Dear colleague,

The ratio of oxygen-vacancy concentrations at the two faces of a thermal oxide on silicon,

$$\frac{C_\text{interface}}{C_\text{surface}}=\left(\frac{p_{\mathrm{O_2}}}{p^*}\right)^{1/2},$$

rests on local equilibrium at both faces. The two faces do not lean on this assumption equally. A finite reaction rate at the outer surface enters the ratio multiplied by the ratio itself, and in argon with a trace of oxygen that multiplier is enormous. Below I locate the assumption, drop it, and put numbers on the result.

## Where local equilibrium enters

Let $N$ be the density of oxygen sites, $C$ the density of neutral vacancies and $x=C/N\ll1$ their site fraction. A vacancy forms by

$$\mathrm{O_O}\rightleftharpoons \mathrm{V}+\tfrac12\,\mathrm{O_2},$$

and for dilute vacancies the law of mass action gives

$$C=NK\left(\frac{p}{p_0}\right)^{-1/2}.$$

Here $K$ depends on temperature, and $p_0$ is the standard pressure, 10⁵ Pa. The pressure $p$ labels the local chemical potential of oxygen,

$$\mu_\mathrm{O}=\tfrac12\left[\mu^\circ_{\mathrm{O_2}}+k_BT\ln(p/p_0)\right],$$

so it has a meaning inside the solid as well as in a gas.

At the inner face, silicon and its oxide coexist. With both solids at unit activity, the equilibrium $\mathrm{Si}+\mathrm{O_2}\rightleftharpoons\mathrm{SiO_2}$ fixes

$$p^*=p_0\,e^{-g/k_BT},$$

where $g$ is the standard Gibbs energy released per $\mathrm{O_2}$ molecule. This pressure contains no property of the ambient. The equilibrium interface value is therefore $C_i^{eq}=NK(p^*/p_0)^{-1/2}$ whatever gas flows over the wafer.

At the outer face one inserts the oxygen pressure of the gas, $p_{\mathrm{O_2}}$, and obtains $C_s^{eq}=NK(p_{\mathrm{O_2}}/p_0)^{-1/2}$. Dividing gives

$$r\equiv\frac{C_i^{eq}}{C_s^{eq}}=\left(\frac{p_{\mathrm{O_2}}}{p^*}\right)^{1/2}.$$

The assumption sits in these two insertions. Each equates the chemical potential of oxygen in the outermost oxide layer with that of the phase next to it. But for $p_{\mathrm{O_2}}>p^*$ the two faces hold different concentrations, so vacancies diffuse outward. They must be created at the interface and filled at the surface at the same rate. A net reaction needs a departure from equilibrium, and the question is how large a departure.

## Dropping it

I keep the other premises: the vacancies are dilute and neutral, their diffusion coefficient $D$ is constant, and they are created and filled at the two faces, with no reaction in the interior. The gas at the surface has the stated oxygen pressure. Let the oxide have thickness $L$, and count the flux $J$ positive from silicon towards the gas.

In steady state the profile is linear, and

$$J=\frac{D}{L}(C_i-C_s).$$

The oxide grows while this happens, since each oxygen atom delivered adds a volume $1/N$ to leading order in $x$. Hence $dL/dt=J/N$. During one diffusion time $L^2/D$ the thickness changes by the fraction $JL/(ND)=(C_i-C_s)/N$, which is less than the interface site fraction. For dilute vacancies the profile thus follows the thickness, and $L$ may be held fixed in the flux balance.

For the surface reaction, let the rate of filling per area be $k_sC_s$. The reverse process creates vacancies at a rate set by the gas and by the nearly full oxygen sites, so at fixed temperature and pressure it is a constant. The two rates must cancel at $C_s=C_s^{eq}$, which fixes the constant as $k_sC_s^{eq}$. The same argument holds at the interface with a velocity $k_i$. Therefore

$$J=k_s(C_s-C_s^{eq}),\qquad J=k_i(C_i^{eq}-C_i).$$

Adding the three concentration drops gives a series circuit:

$$J=\frac{C_i^{eq}-C_s^{eq}}{1/k_i+L/D+1/k_s}.$$

Define the dimensionless resistances

$$\varepsilon_i=\frac{D}{k_iL},\qquad \varepsilon_s=\frac{D}{k_sL}.$$

Each compares the resistance of one face with that of the oxide. Substituting $J$ back into the two reaction laws gives the actual ratio of concentrations,

$$\mathcal R\equiv\frac{C_i}{C_s}=\frac{r(1+\varepsilon_s)+\varepsilon_i}{1+\varepsilon_i+\varepsilon_s r}.$$

With both resistances zero this is $r$. To first order in them,

$$\mathcal R= r\left[1-\varepsilon_s(r-1)-\varepsilon_i\left(1-\frac1r\right)+\dots\right].$$

This is the first correction. Both terms lower the ratio, but their weights differ by a factor $r$. The reason is visible in the flux. For $r\gg1$ and small resistances it is close to $DC_i^{eq}/L$, which is set by the crowded face. At that face the flux shifts the concentration by the fraction $\varepsilon_i$. At the sparse face the same flux produces the same kind of absolute shift, now measured against a concentration $r$ times smaller.

So the test for local equilibrium at the surface is

$$\varepsilon_s(r-1)\ll1,$$

and the tempting test $\varepsilon_s\ll1$ is too weak by the factor $r-1$. The second test says that the surface offers little resistance to the flux. The first says that the flux leaves the surface concentration alone.

## A surface rate for the trace-oxygen ambient

To get a size, $k_s$ needs a mechanism. I take a direct one: an oxygen molecule strikes a vacant site, fills it with one atom, and leaves the other as an adatom,

$$\mathrm{V}+\mathrm{O_2}\rightleftharpoons\mathrm{O_O}+\mathrm{O_{ad}},$$

with the adatoms kept in equilibrium with the gas through $2\,\mathrm{O_{ad}}\rightleftharpoons\mathrm{O_2}$. The net process consumes half a molecule per vacancy, as it should.

For an ideal gas with a Maxwell distribution, the number of molecules of mass $m$ that strike unit area per unit time is

$$\Phi=\frac{p_{\mathrm{O_2}}}{\sqrt{2\pi m k_BT}}.$$

A fraction $C_s/N$ of the strikes finds a vacant site. If such a strike fills the site with probability $s$, then

$$k_s=\frac{s\,\Phi}{N}.$$

The ambient is argon with an oxygen mole fraction of 10⁻⁶, at 1000 °C and an assumed total pressure of 10⁵ Pa. The remaining inputs are assumed parameters of a model oxide:

- Gibbs energy released, $g$ = 7 eV per $\mathrm{O_2}$
- oxygen-site density, $N$ = 4.5 × 10²² cm⁻³
- vacancy diffusion coefficient, $D$ = 10⁻¹⁵ cm²/s
- oxide thickness, $L$ = 10 nm
- filling probability, $s$ = 1

The interface is left in equilibrium, $\varepsilon_i=0$. This choice favours the original formula, because

$$\frac{\partial\mathcal R}{\partial\varepsilon_i}=-\frac{r-1}{(1+\varepsilon_i+\varepsilon_sr)^2}<0,$$

so any finite interface rate lowers the ratio further.

The coexistence pressure of the model is 1.95 × 10⁻²³ Pa, and the local-equilibrium ratio is $r$ = 7.16 × 10¹⁰. The collision flux is 1.31 × 10¹⁷ cm⁻² s⁻¹, which gives $k_s$ = 2.90 × 10⁻⁶ cm/s.

## How large the correction is

The surface resistance is $\varepsilon_s$ = 3.45 × 10⁻⁴. By the weak test the surface looks fast. The first correction, however, is $\varepsilon_s(r-1)$ = 2.47 × 10⁷. It should have been small compared with one. The expansion in $\varepsilon_s$ converges for $\varepsilon_sr<1$, so here its first term serves as an alarm and the closed form must supply the answer:

$$\mathcal R=\frac{r(1+\varepsilon_s)}{1+\varepsilon_sr}.$$

It gives $\mathcal R$ = 2900. The surface holds 2.47 × 10⁷ times as many vacancies as equilibrium with the gas would allow. The interface concentration is untouched, since its equilibrium was retained. The whole error of the original formula lies in the surface value.

The plot below shows $\mathcal R$ against the resistance of one face, with the other face kept in equilibrium and $r$ fixed at 7.16 × 10¹⁰. A surface resistance begins to lower the ratio near $\varepsilon_s=1/r$ = 1.40 × 10⁻¹¹, an interface resistance only near $\varepsilon_i=1$. At the marked value, the $\varepsilon_s$ of the model oxide, the surface curve has fallen far below $r$, while the interface curve is still level.

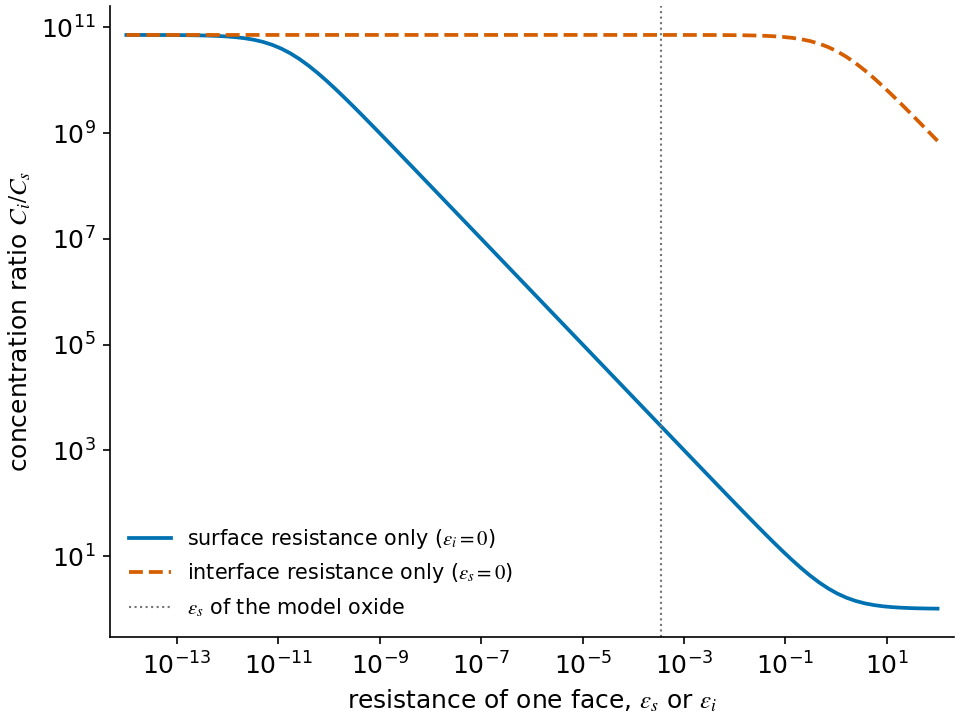

The same result can be read as a drop in chemical potential. In the dilute limit $\mu_\mathrm{O}$ equals a constant minus $k_BT\ln C$. Between gas and silicon it falls by $k_BT\ln r$ = 2.74 eV. Local equilibrium puts that whole fall across the oxide. In the model, 1.87 eV of it is spent at the gas–oxide boundary, more than half, and 0.875 eV remains across the film. The outermost oxide behaves as if it faced an oxygen pressure of $p^*\mathcal R^2$ = 1.64 × 10⁻¹⁶ Pa.

You may object that the gas delivers far more oxygen than the film consumes. It does. The flux satisfies

$$J<\frac{DC_i}{L}=s\,\Phi\,\varepsilon_s\frac{C_i}{N},$$

so the fraction of collisions that does net work is smaller than $\varepsilon_s$. Supply is ample, but a molecule must find a vacancy before it can fill one. At the equilibrium surface concentration, vacancies are too rare for these encounters to keep pace with the arrivals from below. The surface concentration therefore rises until they do.

## Does the conclusion hang on the assumed diffusion coefficient?

Suppose you want the first correction to be at most $\eta$ = 0.01. Then

$$D\le\frac{\eta\,k_sL}{r-1},$$

which is 4.05 × 10⁻²⁵ cm²/s for the assumed film. A smaller $D$ does rescue local equilibrium, but it also delays the steady state.

To see by how much, write a deviation from the steady profile as $e^{-q^2Dt/L^2}\sin(qz/L)$, with $z$ measured from the interface. It vanishes at $z=0$, where the concentration is pinned. At $z=L$ the surface law requires

$$\tan q=-\varepsilon_sq.$$

The left side is positive for $0<q<\pi/2$, so the lowest root lies between $\pi/2$ and $\pi$. The slowest relaxation time is thus

$$\tau=\frac{L^2}{q^2D}>\frac{L^2}{\pi^2D}.$$

For the assumed $D$ it is 101 s. Inserting the bound on $D$ instead gives

$$\tau>\frac{L(r-1)}{\pi^2\eta k_s},$$

from which $D$ has dropped out. The right side is 2.50 × 10¹¹ s. With this surface mechanism and thickness, no choice of $D$ yields a profile that relaxes faster than this and also meets the chosen tolerance.

The statement concerns the steady profile. An oxide that starts in equilibrium with the gas keeps the surface value $C_s^{eq}$ until vacancies from the interface reach the surface and raise it.

## What to vary in the experiment

For $\varepsilon_i=0$ and $\varepsilon_sr\gg1$ the ratio tends to

$$\mathcal R\to1+\frac1{\varepsilon_s}=1+\frac{k_sL}{D}.$$

The coexistence pressure has disappeared and the thickness has come in. For the direct mechanism $k_s\propto p_{\mathrm{O_2}}$, so when $\varepsilon_s\ll1$ as well, the ratio grows in proportion to pressure and not to its square root. The model gives:

| Oxygen mole fraction | Thickness (nm) | Local equilibrium, $r$ | Finite surface rate, $\mathcal R$ |
|---|---|---|---|
| 10⁻⁶ | 10 | 7.16 × 10¹⁰ | 2900 |
| 10⁻⁴ | 10 | 7.16 × 10¹¹ | 2.90 × 10⁵ |
| 10⁻⁶ | 20 | 7.16 × 10¹⁰ | 5800 |

The pressure exponent can mislead you, though. Suppose that adatoms fill the vacancies. At low coverage, in equilibrium with the gas, their density is proportional to $p_{\mathrm{O_2}}^{1/2}$, and so is $k_s$. Write $\varepsilon_s=(a/p_{\mathrm{O_2}})^{1/2}$, where $a$ is independent of pressure. Then

$$\mathcal R=\frac{p_{\mathrm{O_2}}^{1/2}+a^{1/2}}{p^{*\,1/2}+a^{1/2}}.$$

For $p_{\mathrm{O_2}}\gg a$ this follows the square root of pressure whether $a$ is smaller or larger than $p^*$. Local equilibrium requires $a\ll p^*$. A measured exponent of one half is therefore compatible with a surface far from equilibrium.

Thickness separates the cases. Since $a^{1/2}\propto D/L$, the ratio is independent of $L$ when $a\ll p^*$, and proportional to $L$ when $p^*\ll a\ll p_{\mathrm{O_2}}$. So compare steady profiles in films of two thicknesses under the same gas. If the ratio of the face concentrations is well above one and stays put, the square-root formula has passed the test that matters here. If it scales with thickness and the interface is known to be in equilibrium, the surface reaction is setting the outer concentration, and $p_{\mathrm{O_2}}$ must not be inserted there as the oxygen pressure of the oxide.